# Erased-threshold spread from tunnel-barrier variation

Give two floating-gate cells the same long erase pulse, and let their Fowler–Nordheim exponents differ by a small relative amount $dB/B$. Their thresholds then differ by

$$
dV_T=\frac{t_{ox}E}{a}\left(1-\frac{E}{B}\right)\frac{dB}{B},
$$

where $E$ is the oxide field at the end of the pulse. The initial threshold does not appear. This page derives the formula, including the correction for a pulse of finite length.

## Premises and conventions

| Symbol | Meaning |
|---|---|
| $V_E>0$ | well potential minus control-gate potential during erase, constant |
| $Q$ | charge on the floating gate |
| $C_{cg}$, $C_r$ | capacitance to the control gate; sum of all other capacitances |
| $C_T=C_{cg}+C_r$ | total capacitance |
| $a=C_{cg}/C_T$ | control-gate coupling ratio |
| $t_{ox}$, $S$ | tunnel-oxide thickness and tunnelling area |
| $E>0$ | magnitude of the oxide field, pointing from channel to floating gate |
| $E_0$ | value of $E$ at the start of the pulse |
| $V_T$ | threshold measured at the control gate |

1. The electrodes reached through $C_r$ are at the well potential, both in erase and in read. The capacitances are constant and the same in both operations.
2. Work-function differences and semiconductor surface potentials add constant offsets.
3. Charge enters or leaves the floating gate through the tunnel oxide alone, with current density of magnitude
$$J=A E^2 e^{-B/E}.$$
4. $A$ and $B$ do not change during the pulse. Cells differ in $B$; they share $A$, $V_E$, the geometry, the capacitances and the offsets.
5. The fields satisfy $0<E\le E_0<B$.

## Step 1: from threshold to oxide field

Measure potentials from the well. During erase the control gate is at $-V_E$, so the charge on the floating gate is

$$
Q=C_{cg}(V_{FG}+V_E)+C_rV_{FG}.
$$

Solving for the floating-gate potential gives

$$
V_{FG}=\frac{Q}{C_T}-aV_E .
$$

With a constant offset $V_s$ from premise 2, the voltage across the oxide is

$$
t_{ox}E=-V_{FG}+V_s=aV_E-\frac{Q}{C_T}+V_s. \tag{1}
$$

In read, the cell reaches threshold when its floating gate reaches a fixed potential $V_*$. The control gate is then at $V_T$, and the same charge balance gives

$$
V_*=aV_T+\frac{Q}{C_T}
\quad\Longrightarrow\quad
-\frac{Q}{C_T}=aV_T-V_* .
$$

Insert this in (1):

$$
t_{ox}E=a(V_E+V_T)-V_*+V_s. \tag{2}
$$

Everything on the right except $V_T$ is common to the cells and constant in time. Hence

$$
dV_T=\frac{t_{ox}}{a}\,dE. \tag{3}
$$

A higher remaining field means a higher threshold, that is, a less deeply erased cell.

## Step 2: solve the erase transient

Electrons leave the floating gate, so $Q$ rises at the rate $dQ/dt=SJ$. Differentiate (1) with $V_E$ and $V_s$ constant:

$$
\frac{dE}{dt}=-\frac{SJ}{C_Tt_{ox}}=-kE^2e^{-B/E},
\qquad k=\frac{SA}{C_Tt_{ox}}. \tag{4}
$$

Fixed $A$ and fixed geometry therefore mean fixed $k$. Now set $u=1/E$. Since $du/dt=-E^{-2}\,dE/dt$, the factor $E^2$ cancels:

$$
\frac{du}{dt}=ke^{-Bu}
\quad\Longrightarrow\quad
\frac{d}{dt}e^{Bu}=kB .
$$

Integrating from $u=1/E_0$ at $t=0$ gives

$$
e^{B/E}=e^{B/E_0}+kBt,
\qquad
E(t)=\frac{B}{\ln\!\left(e^{B/E_0}+kBt\right)}. \tag{5}
$$

## Step 3: define what "forgotten" means

Introduce the memory factor

$$
r=\frac{e^{B/E_0}}{e^{B/E_0}+kBt}=e^{B/E_0-B/E}. \tag{6}
$$

It starts at 1 and tends to zero as $t$ grows. To see what it measures, vary $E_0$ in (5) at fixed $B$, $k$ and $t$:

$$
e^{B/E}\frac{B}{E^2}\,dE=e^{B/E_0}\frac{B}{E_0^2}\,dE_0
\quad\Longrightarrow\quad
dE=r\left(\frac{E}{E_0}\right)^2dE_0. \tag{7}
$$

By (3), which holds at both ends of the pulse, the same factor connects the initial and final threshold differences. An initial difference $dV_{T,0}$ leaves $r(E/E_0)^2dV_{T,0}$. The initial threshold is forgotten when $r\ll1$.

## Step 4: vary the tunnel exponent

Now change $B$ while holding $k$, $t$ and $E_0$ fixed. Write (5) as

$$
Bu=\ln\!\left(e^{B/E_0}+kBt\right)
$$

and differentiate both sides with respect to $B$:

$$
u+B\frac{\partial u}{\partial B}
=\frac{E_0^{-1}e^{B/E_0}+kt}{e^{B/E_0}+kBt}.
$$

The first term on the right is $r/E_0$. For the second, (6) gives $kBt/(e^{B/E_0}+kBt)=1-r$, so this term is $(1-r)/B$. Therefore

$$
B\frac{\partial u}{\partial B}=\frac{r}{E_0}+\frac{1-r}{B}-\frac1E .
$$

Since $dE=-E^2du$,

$$
dE=E\left[1-r\frac{E}{E_0}-(1-r)\frac{E}{B}\right]\frac{dB}{B}. \tag{8}
$$

At $t=0$ we have $r=1$ and $E=E_0$, and the bracket vanishes: the cells have not yet had time to separate.

## Step 5: take the long-pulse limit

Rearrange the bracket in (8):

$$
\left(1-\frac EB\right)-r\left(\frac{E}{E_0}-\frac EB\right). \tag{9}
$$

Premise 5 gives

$$
0<\frac{E}{E_0}-\frac EB\le1-\frac EB .
$$

The second term in (9) thus lowers the first by a relative amount between zero and $r$. For $r\ll1$ it drops out, and (3) turns the field difference into the threshold difference:

$$
\boxed{\,dV_T=\frac{t_{ox}E}{a}\left(1-\frac{E}{B}\right)\frac{dB}{B}\,} \tag{10}
$$

The sign is positive because $E<B$: a cell with larger $B$ ends with a higher threshold.

For a population, write the exponent of cell $i$ as $B(1+\delta_i)$, where $\delta_i$ has mean zero and standard deviation $\sigma_B/B$. To first order, (10) is linear in $\delta_i$, so the standard deviation of the erased threshold due to $B$ is

$$
\sigma_{V_T}=\frac{t_{ox}E}{a}\left(1-\frac EB\right)\frac{\sigma_B}{B}. \tag{11}
$$

## Why the deviation outlives the initial threshold

In the long-pulse limit (5) becomes $E=B/L$ with $L=\ln(kBt)$. Equation (10) then reads

$$
dV_T=\frac{t_{ox}B}{a}\left(\frac1L-\frac1{L^2}\right)\frac{dB}{B}.
$$

For large $L$ this falls as $1/\ln(kBt)$. The memory factor (6) falls as $1/t$. The ratio of the initial-threshold contribution to the barrier contribution therefore tends to zero.

The same limit shows how much extra time would bring a cell with larger $B$ to the same field. At fixed $E$, $t=e^{B/E}/(kB)$, so

$$
\frac{dt}{t}=\left(\frac BE-1\right)\frac{dB}{B}. \tag{12}
$$

The term $B/E$ comes from the exponent, and the $-1$ comes from the factor $B$ in $kBt$. That same factor produces the correction $-E/B$ in (10).

## What fixed $A$ excludes

If $A$ also varies, then so does $k$, in proportion. From $B/E=\ln(kBt)$ at fixed $B$ and $t$,

$$
dE=-\frac{E^2}{B}\frac{dA}{A}.
$$

Take as an example the triangular-barrier model with barrier height $\phi$, fixed tunnelling mass, $B\propto\phi^{3/2}$ and $A\propto1/\phi$. Then $dA/A=-\tfrac23\,dB/B$. Adding the two contributions gives

$$
dV_T=\frac{t_{ox}E}{a}\left(1-\frac{E}{3B}\right)\frac{dB}{B},
\qquad \frac{dB}{B}=\frac32\frac{d\phi}{\phi}.
$$

So (10) applies to a variation of the exponent at fixed prefactor. A pure height variation in this model changes the coefficient of $E/B$ from 1 to $1/3$.

## Numerical illustration

Consider a model NAND cell with a tunnel oxide of 8 nm. The pulse ends at an oxide field of 10.0 MV/cm, and the relative standard deviation of $B$ is 0.5 percent. The model parameters are an assumed coupling ratio $a=$ 0.6, an assumed exponent $B=$ 250.0 MV/cm and an assumed initial field $E_0=$ 13.0 MV/cm.

**Check that the pulse is long.** By (3), the threshold falls by 4 V during the pulse. The memory factor (6) is $r=$ 0.00312. An initial threshold difference is multiplied by $r(E/E_0)^2=$ 0.00185.

**Evaluate the spread.** The factors in (11) are

- $t_{ox}E/a=$ 13.3 V,
- $1-E/B=$ 0.960,
- $\sigma_B/B=$ 0.5 percent.

Their product is

$$\sigma_{V_T}=$$ **64 mV**.

**Compare with the finite pulse.** Equation (8), with its memory terms kept, gives 63.8 mV. As a check on the linearisation, insert $B$ raised and lowered by one standard deviation into (5), with the same $kt$ and $E_0$. Half the resulting threshold difference is 63.8 mV.

The long-pulse formula (11) overestimates the spread early in the erase, but nearly coincides with the finite-pulse result from (8) at the end of the example pulse. Both are plotted against the pulse length in units of $e^{B/E_0}/(kB)$, with $E$ taken from (5) and with $t_{ox}=$ 8 nm, $a=$ 0.6, $B=$ 250.0 MV/cm, $E_0=$ 13.0 MV/cm and $\sigma_B/B=$ 0.5 percent held fixed. The finite-pulse spread grows from near zero as the cells separate, passes through a maximum and then falls slowly with the remaining field.

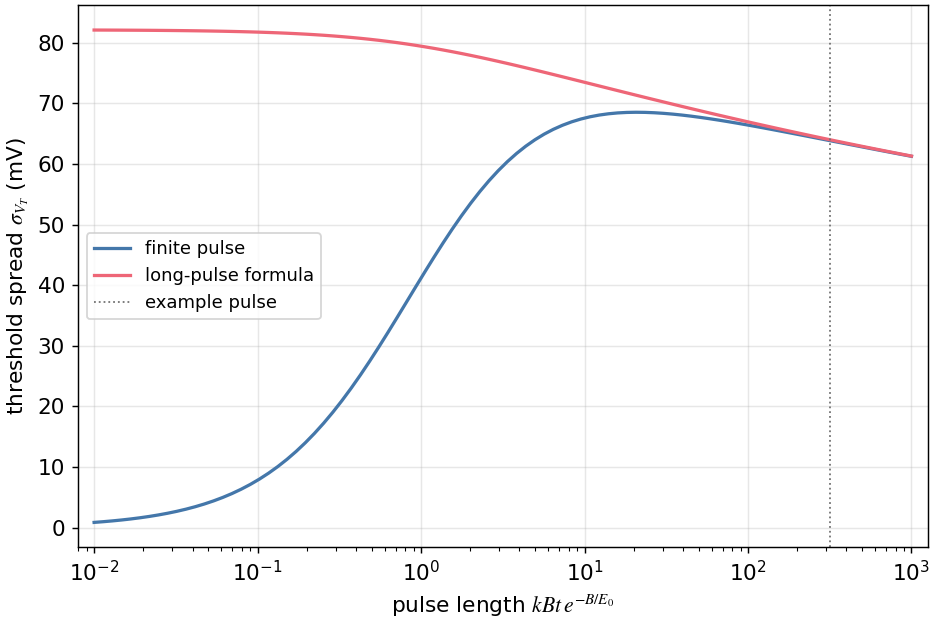

**Translate into time.** By (12), a cell whose $B$ lies one standard deviation above the mean needs a pulse longer by 12 percent, to first order, to end at the same field as the mean cell.